## Worked problem: two microwave-dressed NaCs molecules

### Statement

Two NaCs molecules are modelled as rigid rotors with an assumed body-frame dipole moment $d$ = 4.5 D. Hyperfine structure and static fields are left out. A circularly polarised microwave field couples the rotational state $|g\rangle=|J{=}0,M{=}0\rangle$ to $|e\rangle=|1,1\rangle$, with $M$ counted along the propagation axis $z$. The Rabi frequency is $\Omega/2\pi$ = 10 MHz. The field frequency $\omega$ lies above the transition frequency $\omega_0$ by $\delta/2\pi=(\omega-\omega_0)/2\pi$ = 10 MHz. Both molecules are in the upper dressed state. Their separation is $R$, and $\theta$ is the angle between $\mathbf R$ and $z$.

1. Derive the effective potential to first order in the dipole coupling, and add the second-order repulsion from the nearest spectator pair states.
2. Evaluate its two coefficients.
3. Find the position and depth of its minimum.
4. Find how the remaining second-order terms change the minimum in the plane $\theta=90^\circ$.

Premises: $\hbar\omega$ is much larger than $\hbar\Omega$, $\hbar\delta$ and the dipole coupling, so terms oscillating at $2\omega$ and levels with $J\ge2$ are dropped. The molecules stay adiabatically in the pair state that becomes $|{+}{+}\rangle$ at large $R$.

### Solution

**Dressed states.** In the frame rotating at $\omega$, with the energy of $|g\rangle$ set to zero, all three $J=1$ states lie at $-\hbar\delta$. The field couples $|g\rangle$ and $|e\rangle$ with matrix element $\hbar\Omega/2$. With $r=\delta/\Omega$ and $\tilde\Omega=\sqrt{\Omega^2+\delta^2}=\Omega\sqrt{1+r^2}$, diagonalisation gives

$$|+\rangle=u|g\rangle+v|e\rangle,\qquad |-\rangle=-v|g\rangle+u|e\rangle,\qquad E_\pm=\tfrac{\hbar}{2}(-\delta\pm\tilde\Omega),$$

$$u^2=\tfrac12\left(1+\delta/\tilde\Omega\right),\qquad v^2=\tfrac12\left(1-\delta/\tilde\Omega\right),\qquad u^2v^2=\frac{1}{4(1+r^2)}.$$

The states $|1,0\rangle$ and $|1,-1\rangle$ are not coupled to the field. They are the spectators, with energy $-\hbar\delta$.

**Dipole coupling.** The transition dipoles are $\langle g|\mathbf d|1,m\rangle=(d/\sqrt3)\,\mathbf e_m$, with $\mathbf e_{\pm1}=\mp(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$ and $\mathbf e_0=\hat{\mathbf z}$. In the rotating frame the static part of the dipole interaction exchanges one excitation:

$$\langle m,g|V|g,m'\rangle=\frac{\kappa}{3}T_{mm'},\qquad T_{mm'}=\delta_{mm'}-3(\mathbf e_m^*\!\cdot\hat{\mathbf R})(\hat{\mathbf R}\cdot\mathbf e_{m'}),$$

$$\kappa=\frac{D}{R^3},\qquad D=\frac{d^2}{4\pi\varepsilon_0}.$$

The components $|gg\rangle$ and $|ee\rangle$ of $|{+}{+}\rangle$ give zero under $V$. The other two give

$$V|{+}{+}\rangle=\frac{\sqrt2\,uv\,\kappa}{3}\sum_m T_{m1}|g,m\rangle_s,\qquad |a,b\rangle_s=\frac{|a,b\rangle+|b,a\rangle}{\sqrt2}.$$

**First order.** Since $\langle{+}{+}|g,e\rangle_s=\sqrt2\,uv$ and $T_{11}=1-\tfrac32\sin^2\theta=\tfrac12(3\cos^2\theta-1)$,

$$V^{(1)}=\frac{2u^2v^2\kappa}{3}T_{11}=\frac{C_3(3\cos^2\theta-1)}{R^3},\qquad C_3=\frac{D}{12(1+r^2)}.$$

**Second order.** Inserting $|g\rangle=u|+\rangle-v|-\rangle$ and $|e\rangle=v|+\rangle+u|-\rangle$ gives the couplings to the other symmetric pair states. Here $m=0,-1$ labels a spectator.

| Pair state | Matrix element with $(+,+)$ | Energy below $(+,+)$ |
|---|---|---|
| $(+,m)$ | $\sqrt2\,u^2v\,\kappa T_{m1}/3$ | $\hbar(\tilde\Omega+\delta)/2$ |
| $(-,m)$ | $-\sqrt2\,uv^2\kappa T_{m1}/3$ | $\hbar(3\tilde\Omega+\delta)/2$ |
| $(+,-)$ | $\sqrt2\,uv(u^2-v^2)\kappa T_{11}/3$ | $\hbar\tilde\Omega$ |
| $(-,-)$ | $-2u^2v^2\kappa T_{11}/3$ | $2\hbar\tilde\Omega$ |

Because $\delta<\tilde\Omega$, the states $(+,m)$ are nearest. They lie below $(+,+)$ and push it up. Their angular factor is

$$|T_{01}|^2+|T_{-1,1}|^2=\tfrac92\sin^2\theta\cos^2\theta+\tfrac94\sin^4\theta=\tfrac94\sin^2\theta(1+\cos^2\theta).$$

With $\tilde\Omega+\delta=2\tilde\Omega u^2$, the squared couplings divided by the gap sum to

$$V^{(2)}=\frac{u^4v^2\kappa^2\sin^2\theta(1+\cos^2\theta)}{\hbar(\tilde\Omega+\delta)}=\frac{C_6\sin^2\theta(1+\cos^2\theta)}{R^6},$$

$$C_6=\frac{D^2}{8\hbar\Omega(1+r^2)^{3/2}}.$$

The effective potential, measured from the energy of two separated molecules, is therefore

$$\boxed{V(R,\theta)=\frac{C_3(3\cos^2\theta-1)}{R^3}+\frac{C_6\sin^2\theta(1+\cos^2\theta)}{R^6}}$$

On resonance, $r=0$ and $C_6=D^2/(8\hbar\Omega)$.

**Coefficients.** The data give $r$ = 1.00, $D$ = 2.02 × 10⁻⁴⁸ J m³ and $\hbar\Omega$ = 6.63 × 10⁻²⁷ J. Hence

- $C_3$ = 8.44 × 10⁻⁵⁰ J m³,
- $C_6$ = 2.74 × 10⁻⁷¹ J m⁶, since J² m⁶ divided by J is J m⁶.

**Minimum.** Put $x=\cos^2\theta$. For $x\ge\tfrac13$ both terms of $V$ are non-negative. For $x<\tfrac13$, minimising over $R$ gives a well of depth

$$\frac{C_3^2}{4C_6}\,\frac{(1-3x)^2}{1-x^2}.$$

Since $(1-3x)^2\le1-3x\le1-x^2$, the deepest well is at $x=0$, that is $\theta=90^\circ$. There

$$R_{\min}=\left(\frac{2C_6}{C_3}\right)^{1/3}=\left(\frac{3D}{\hbar\tilde\Omega}\right)^{1/3},\qquad U=\frac{C_3^2}{4C_6}=\frac{\hbar\Omega}{72\sqrt{1+r^2}}.$$

The dipole moment sets the position of the minimum but cancels from its depth. The values are $R_{\min}$ = 86.5 nm and $U/h$ = 98.2 kHz, or $U/k_{\rm B}$ = 4.71 × 10⁻⁶ K.

At this point $\kappa=\hbar\tilde\Omega/3$. For $\theta=90^\circ$ the coupling to $(+,-1)$ is $u^2v\kappa/\sqrt2$ and the gap is $\hbar\tilde\Omega u^2$. Their ratio, the first-order admixture, is $v/(3\sqrt2)$ = 0.0902.

**Remaining second-order terms.** The last three rows of the table contribute, at $\theta=90^\circ$ where $T_{11}=-\tfrac12$,

$$\Delta V^{(2)}=\frac{\kappa^2}{\hbar}\left[\frac{u^2v^4}{3\tilde\Omega+\delta}+\frac{u^2v^2\{(u^2-v^2)^2+u^2v^2\}}{18\tilde\Omega}\right]=\frac{q\,C_6}{R^6}.$$

With $u^2$ = 0.854 and $v^2$ = 0.146, the ratio is $q$ = 0.148. This term also varies as $R^{-6}$, so $C_6$ is replaced by $(1+q)C_6$ in the plane. The minimum there moves to $(1+q)^{1/3}R_{\min}$ = 90.6 nm, and its depth becomes $U/(1+q)$, which is 85.5 kHz after division by $h$.

How much do the remaining second-order terms change the well in the plane perpendicular to $z$? The plot shows $V/h$ against $R$ with the nearest spectators alone and with the full second-order sum, for $d$ = 4.5 D, $\Omega/2\pi$ = 10 MHz and $\delta/2\pi$ = 10 MHz. The full sum raises the inner wall most and leaves a slightly shallower well farther out, while the two curves approach each other at large $R$.

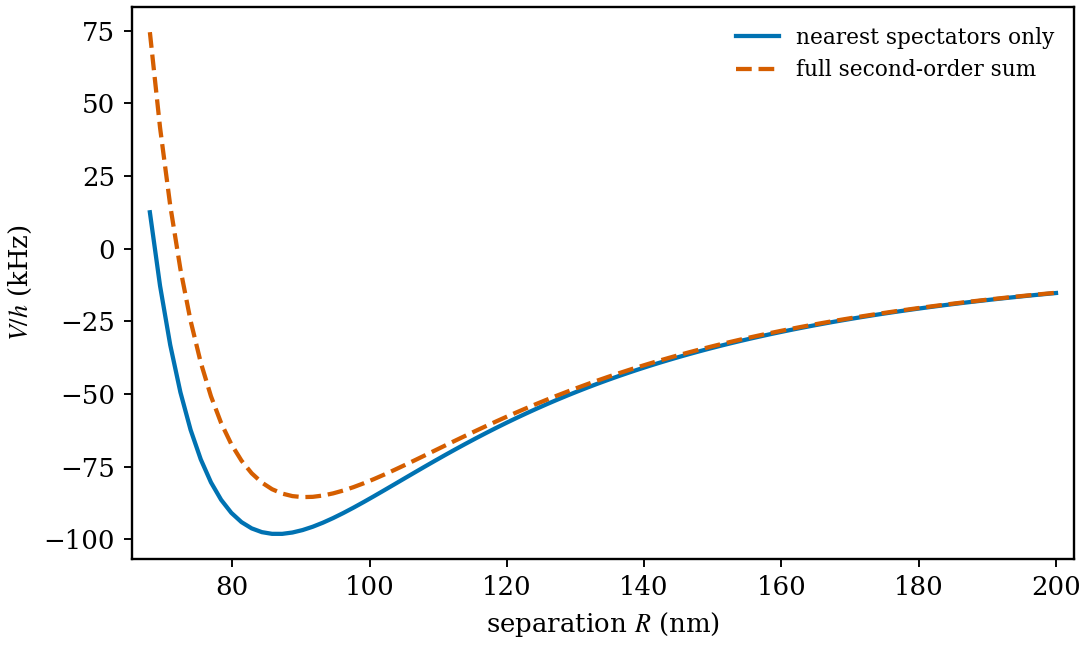

**Answer.** With the nearest spectators alone, the model has its minimum at $\theta=90^\circ$, $R_{\min}$ = 86.5 nm, with depth $U/h$ = 98.2 kHz. The full second-order sum makes the well in this plane shallower and moves its minimum outward.